Microtrench width and flux from specular sidewall reflection

Lecturer: Take a long, straight line standing on a flat horizontal floor, and look at its cross-section. The wall is straight, has height h, and leans by an angle d from the vertical so that the line is wider at the bottom. Put the origin at the foot of the wall, x pointing along the floor away from the line, z pointing up. At height z the wall sits at x = −z tan d, and its top edge is at x = −h tan d.

Student: And the ions?

Lecturer: They fall vertically with uniform flux J, counted per horizontal area and per time. An ion that strikes the wall is reflected specularly with probability R; otherwise its path ends there. The reflected particle may be an ion or a neutralised atom, and both count. No field bends its path, and we count its first arrival at the floor. Until we add a neighbour, the line stands alone.

PROBLEM 1. In which direction does a vertical ion leave the wall?

Student: The wall is tilted by d, so I would send the ion off at d from the vertical.

Lecturer: A path at d from the vertical runs parallel to the wall. The incoming path makes the angle d with the wall surface, and specular reflection puts the outgoing path at the same angle d on the open side of that surface. Add the two angles.

Student: The wall is d from the vertical and the path is another d from the wall, which makes 2d. I want that from vectors, since angles are easily added with the wrong sign.

SOLUTION 1.

Lecturer: Write vectors as (x, z). The unit vector down the wall is (sin d, −cos d). The unit normal pointing into the open space is n = (cos d, sin d); its scalar product with the first vector is zero. The ion arrives along u = (0, −1). Specular reflection reverses the normal component and keeps the tangential one:

v = u − 2(u·n)n.

Here u·n = −sin d, so

v = (0, −1) + 2 sin d (cos d, sin d)
  = (2 sin d cos d, −1 + 2 sin² d)
  = (sin 2d, −cos 2d).

The ion leaves at 2d from the downward vertical, moving away from the line.

Student: Downward for every taper?

Lecturer: The vertical component is −cos 2d, which is negative for 0 < d < π/4. That is the range we use. At d = π/4 the ion leaves horizontally and does not come down to the floor.

Student: Could it strike the same wall again further down?

Lecturer: Test the velocity component along the normal: v·n = sin 2d cos d − cos 2d sin d = sin d. It is positive, so the distance from the wall plane grows throughout the flight. There is no second strike on that wall.

PROBLEM 2. Where do the reflected ions land, and how wide is the band they cover?

Student: An ion from the top edge drops by h at an angle 2d, so it moves sideways by h tan 2d. That is the width.

Lecturer: That is the sideways travel measured from the top edge. From which point should a band on the floor be measured?

Student: From the foot, which lies h tan d further out than the top edge. So I subtract h tan d.

SOLUTION 2.

Lecturer: Do it for any starting height z, since we need the whole map later. The ion starts at (−z tan d, z) and travels a path length s along v. It reaches the floor when z − s cos 2d = 0, so s = z/cos 2d. Its landing position is

x = −z tan d + s sin 2d = z (tan 2d − tan d).

The bracket is positive because 2d > d and both angles lie between 0 and π/2. An ion reflected just above the foot lands next to the foot, and one reflected at the top edge lands farthest out. The band therefore runs from x = 0 to x = w with

w = h (tan 2d − tan d).

Student: Are there gaps inside the band?

Lecturer: The landing position is proportional to z, and z takes all values from 0 to h. Each point of the band has one starting height, so there are no gaps and no double coverage.

Student: The difference of tangents tells me little about how w behaves.

Lecturer: Then put it over a common denominator:

tan 2d − tan d = (sin 2d cos d − cos 2d sin d)/(cos 2d cos d)
               = sin d/(cos 2d cos d)
               = tan d/cos 2d.

So w = h tan d/cos 2d as well. As d grows from 0 towards π/4, tan d rises and cos 2d falls, so the band widens steadily.

PROBLEM 3. What is the total flux on the floor inside the band?

Student: A steep wall catches few ions. I expect the added flux to fade as the wall becomes steep.

Lecturer: You are counting the ions caught. A flux also needs the area over which they are spread. Compare the two for one thin strip of the wall.

SOLUTION 3.

Lecturer: Take the strip between heights z and z + dz, per unit length of the line. Seen from above, its horizontal width is tan d dz. It catches J tan d dz ions per time.

Student: I would have used the flux on the tilted surface, which is J sin d per wall area. That gives a sine and not a tangent.

Lecturer: The strip measured along the wall has the length dz/cos d. Multiply it by J sin d and you get J tan d dz. The two counts agree.

Of these ions, the fraction R is reflected, so R J tan d dz arrive at the floor per time. By the map of Problem 2 they land on a floor strip of width

dx = (tan 2d − tan d) dz = (tan d/cos 2d) dz.

Divide arrivals by width:

added flux = R J tan d dz/[(tan d/cos 2d) dz] = R J cos 2d.

Student: The factor tan d has cancelled. So a steeper wall catches less, but it also spreads its catch over a narrower band.

Lecturer: Yes. Now add the direct beam. The wall leans back from the foot, so it casts no shadow on x > 0, and every part of that floor receives J directly. The result is

flux = J [1 + R cos 2d]   for 0 < x < w,
flux = J                  for x > w.

Student: You treated R as the same at all heights.

Lecturer: That is a premise. On a straight wall with a parallel beam the angle of incidence is the same everywhere; with one ion energy and one wall material we take R as uniform too. If R depended on height, the added flux at x would be R(z) J cos 2d with z = x/(tan 2d − tan d).

Student: I want a check that does not use the strips.

Lecturer: Count the whole wall. Seen from above it has the width h tan d, so it sends R J h tan d reflected particles per time and length to the floor. The band receives an added flux R J cos 2d over a width h tan d/cos 2d. The product is R J h tan d, as required.

PROBLEM 4. Explain the factor cos 2d without the landing map, and find what happens for a very steep wall with R held fixed.

Student: My objection from before returns here. A vertical wall reflects nothing from a vertical beam. Your formula gives J(1 + R) at d = 0.

SOLUTION 4.

Lecturer: First the factor. The part of the beam that strikes the wall is h tan d wide, measured across its direction. After reflection the rays are again parallel, now at 2d from the vertical. They cover a width w on the floor, so the beam measured across its own direction is

w cos 2d = h tan d.

A plane mirror leaves the width of a parallel beam unchanged. The reflected beam therefore carries the flux RJ through an area perpendicular to itself. The floor's normal is inclined by 2d to this beam, which reduces the flux per floor area to R J cos 2d.

Student: That explains why h is absent from the flux.

Lecturer: It does: height sets how wide the reflected beam is, and R sets how dense it is. Now the steep wall. With d in radians, for d → 0:

w/(h d) → 1, so w → 0,
added flux → R J,
reflected particles per time and length = R J h tan d → 0.

The added flux tends to RJ, but on a band whose width tends to zero. At d = 0 itself there is no band, and the formula for its interior applies to no point of the floor. Your vertical wall reflects nothing, in agreement with the third line.

Student: And at the other end of the range?

Lecturer: For d → π/4 the width grows without bound and the added flux tends to zero. Their product tends to R J h, because tan d tends to 1.

Towards a steep wall, the band width and the number of reflected particles fall to zero together, while the added flux climbs to its limit RJ. The curves show w/h, the added flux divided by J, and the reflected particles per time and length divided by J h, all against the taper d for a vertical beam and a single line. The reflection probability is held at an assumed R = 0.6.

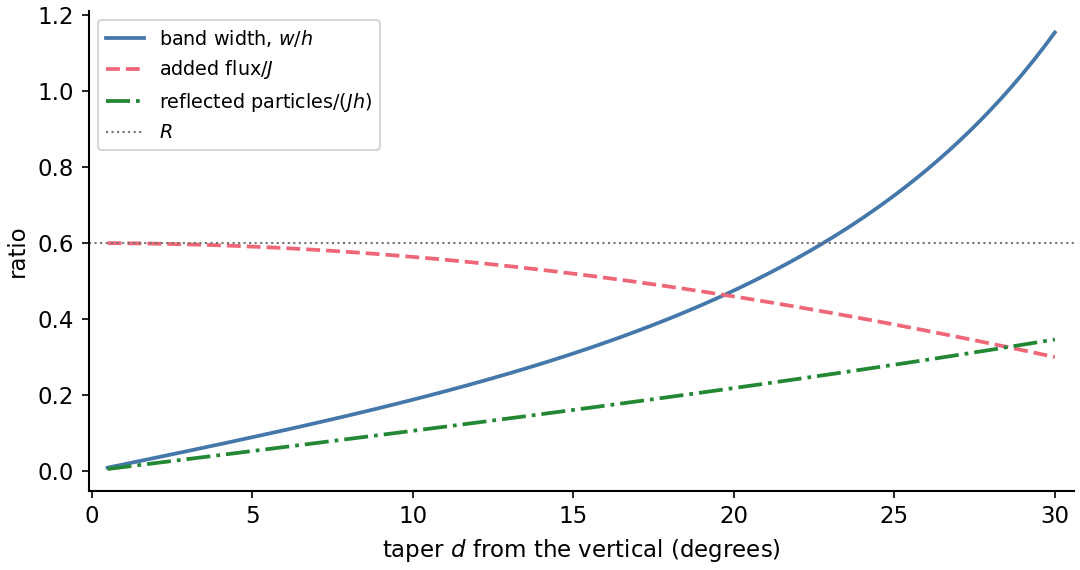

PROBLEM 5. The beam is tilted by a small angle a from the vertical, in the plane of the cross-section. How do the width and the flux change?

Student: I ask because a beam that is off by a little might be off by twice as much after the mirror.

Lecturer: A turn of the mirror by some angle turns the reflected ray by twice that angle. A turn of the incoming ray turns the reflected ray by the same angle. Here the ray is turned and the mirror stays.

SOLUTION 5.

Lecturer: Count a as positive when the falling ions drift towards the wall, so u = (−sin a, −cos a). Then u·n = −sin(a + d), and the reflection rule gives

v = (sin(2d + a), −cos(2d + a)).

We need a > −d, so that the beam strikes the wall face, and 2d + a < π/2, so that the reflected ions travel downwards. The landing position is now x = z [tan(2d + a) − tan d], and the width becomes

w(a) = h [tan(2d + a) − tan d].

Student: So a drift towards the wall widens the band.

Lecturer: Yes, since the tangent increases with its angle. For the flux, let B be the beam's flux through an area perpendicular to the beam. The wall receives B sin(d + a) per wall area and has the length h/cos d, so it catches B h sin(d + a)/cos d per time and length. With

tan(2d + a) − tan d = sin(d + a)/[cos(2d + a) cos d],

the division by w(a) leaves R B cos(2d + a). The direct beam gives B cos a on the floor. Together:

flux in the band = B [cos a + R cos(2d + a)].

Student: With a = 0, B is J and the earlier result is back. Is R the same number as before?

Lecturer: It is the reflection probability at the angle d + a between beam and wall. The width does not contain R, so a tilt changes the width by geometry alone.

PROBLEM 6. A second, identical line faces the first, its wall the mirror image of the first wall. The feet are a distance g apart, and the beam is vertical again. What does the floor between them receive?

Student: Twice the added flux, since there are two walls.

Lecturer: At which points? Each wall serves a band next to its own foot.

SOLUTION 6.

Lecturer: First make sure that the reflected ions reach the floor. An ion from the left wall that is aimed at the floor point x is at x − z tan 2d when it passes the height z. The opposite wall at that height is at g + z tan d. If x ≤ g, the ion stays in front of the opposite wall until it lands. Since x reaches up to w, all reflected ions land on the floor when g ≥ w.

The left band covers 0 < x < w and the right band covers g − w < x < g. There are two cases with g ≥ w:

g ≥ 2w: the bands are separate. Each has the flux J[1 + R cos 2d], and any floor between them has J.

w < g < 2w: the bands overlap in the middle over the width 2w − g. There the flux is J[1 + 2R cos 2d]. On both sides of the overlap it is J[1 + R cos 2d].

Student: So in the second case your doubled contribution lies in the middle, and not at the feet.

Lecturer: Right. The total does not depend on the overlap: each band adds R J cos 2d · w = R J h tan d, and the two together add 2R J h tan d.

Student: And for g < w?

Lecturer: Then ions that start above the height g/(tan 2d − tan d) strike the opposite wall first. Their further path needs a second reflection, which our count does not contain.

PROBLEM 7. A gold line is milled with Ar⁺ ions. Its straight wall is 300 nm high and has a taper of 10° from the vertical. The vertical ion flux is 2 × 10¹⁵ cm⁻² s⁻¹, and the assumed reflection probability is R = 0.6.
(a) Find the width of the band for a single line.
(b) Find the flux in the band and the number of reflected particles per time and length.
(c) Find the width for beam tilts of 1° towards and away from the wall.
(d) Find the flux pattern when an identical line faces the first with its foot 100 nm away.
(e) For the single line, find how fast the band deepens relative to the open floor, which recedes at 0.2 nm/s.

Student: Does the height include the mask?

Lecturer: In this exercise the stated height is that of the whole straight reflecting wall, from its top edge to the floor. Nothing else reflects.

SOLUTION 7.

Lecturer: (a) The taper is below π/4, so Problem 2 applies:

w = h (tan 2d − tan d) = 56.3 nm.

Student: That follows from the height and taper without any property of gold.

Lecturer: Yes. The wall material enters through R, and R sets the flux. (b) The added flux relative to J is

R cos 2d = 0.564,

so the band receives

J [1 + R cos 2d] = 3.13 × 10¹⁵ cm⁻² s⁻¹.

The reflected particles number

R J h tan d = 6.35 × 10⁹ per second and centimetre of line.

Multiplying the added flux by w gives the same number. Because R is assumed, these fluxes belong to the model and are not measured properties of gold.

(c) With the tilt formula of Problem 5:

towards the wall: w = 62.3 nm,
away from the wall: w = 50.4 nm.

Student: So a beam that contains all tilts between these two has no single outer edge.

Lecturer: Each tilt has its own edge, and those edges lie between the two values, because w(a) increases with a. The added flux then falls to zero across that interval instead of at one point.

(d) Return to the vertical beam. The distance g between the feet is larger than w and smaller than 2w, so we have the overlapping case of Problem 6. The overlap is

2w − g = 12.6 nm

wide and receives

J [1 + 2R cos 2d] = 4.26 × 10¹⁵ cm⁻² s⁻¹.

The strip between each foot and the overlap is g − w = 43.7 nm wide and receives the flux found in (b).

Student: For (e) I would multiply the open-floor rate by the flux ratio 1 + R cos 2d.

Lecturer: That assumes that a reflected particle removes as many floor atoms as a direct ion. The reflected one arrives at 2d from the floor's normal, and it may have lost energy at the wall. Let Y be the number of atoms removed per direct ion and Y′ the number per reflected particle. Take a flat floor of one material with N atoms per volume, and let no removed atom settle back. The recession rates are

open floor: Y J/N,
band: (Y J + Y′ R J cos 2d)/N.

Their ratio is 1 + (Y′/Y) R cos 2d, and N has cancelled. With the assumed yield ratio Y′/Y = 1.2, the band recedes at

0.335 nm/s.

Relative to the open floor it deepens at

0.135 nm/s.

Student: May I multiply that by the whole milling time to get the depth of the microtrench?

Lecturer: The rate was derived for a flat floor and the stated wall height. As the band deepens, the floor is no longer flat and the landing positions shift. What you have is the rate at which the microtrench starts to form at this wall height.

Student: Then the chain ends with two statements. The band next to the foot has the width h(tan 2d − tan d), set by geometry. Inside it the flux is J[1 + R cos 2d], where the wall's material enters through R.

Lecturer: Both hold for a vertical parallel beam, a straight wall with 0 < d < π/4, specular reflection with uniform R, a flat floor, and a facing wall, if there is one, whose band does not reach the point considered and whose foot is at least w away.